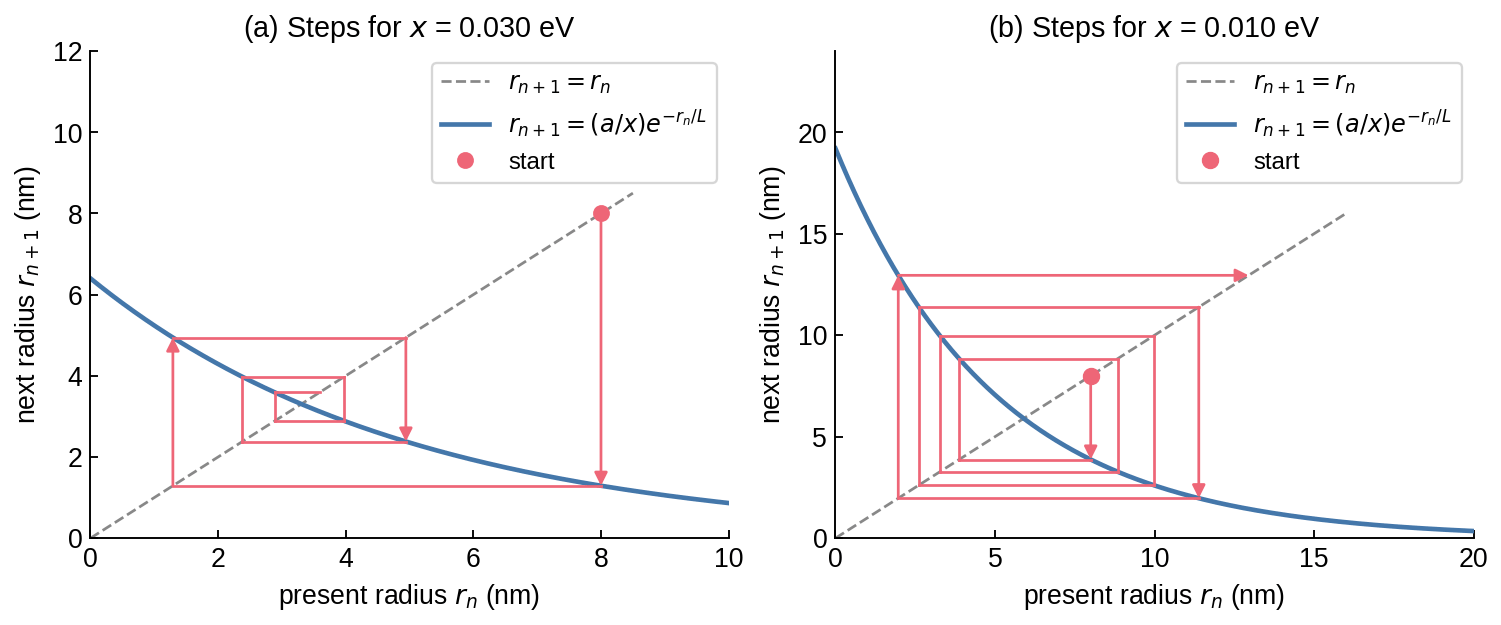

Yes, you can get the screening length $L$ from this plot, and the loops bracket it before you fit anything.

The blue curve is the fixed-point iteration for the distance $r$ at which one charge, in a model of silicon nitride with screened Coulomb interactions, shifts a trap level by $x$. Differentiating the exponential gives a slope of $-r_{n+1}/L$. Where blue meets the dashed diagonal, at $r^*$, the slope is therefore $-r^*/L$, and each step multiplies a small error by that factor.

Follow the arrows. In (a) the loops close in on the crossing, so $r^*<L$. In (b) they open out, so $r^*>L$. Read the two crossing radii: $L$ lies between them.

To narrow it down, use the left edge of (a). The curve starts at 6.4 nm and must fall to $6.4/e\approx2.35$ nm at $r_n=L$. Go across at that height to the blue curve, then down to the axis.

The same intercept gives the Coulomb strength, $a=0.030\times6.4=0.192$ eV nm. As a check, put your $L$ into $x_c=a/(eL)$, the shift at which $r^*=L$. You should get about 0.014 eV. Below $x_c$ the crossing still exists, but this iteration won't settle on it, so switch to Newton or bisection.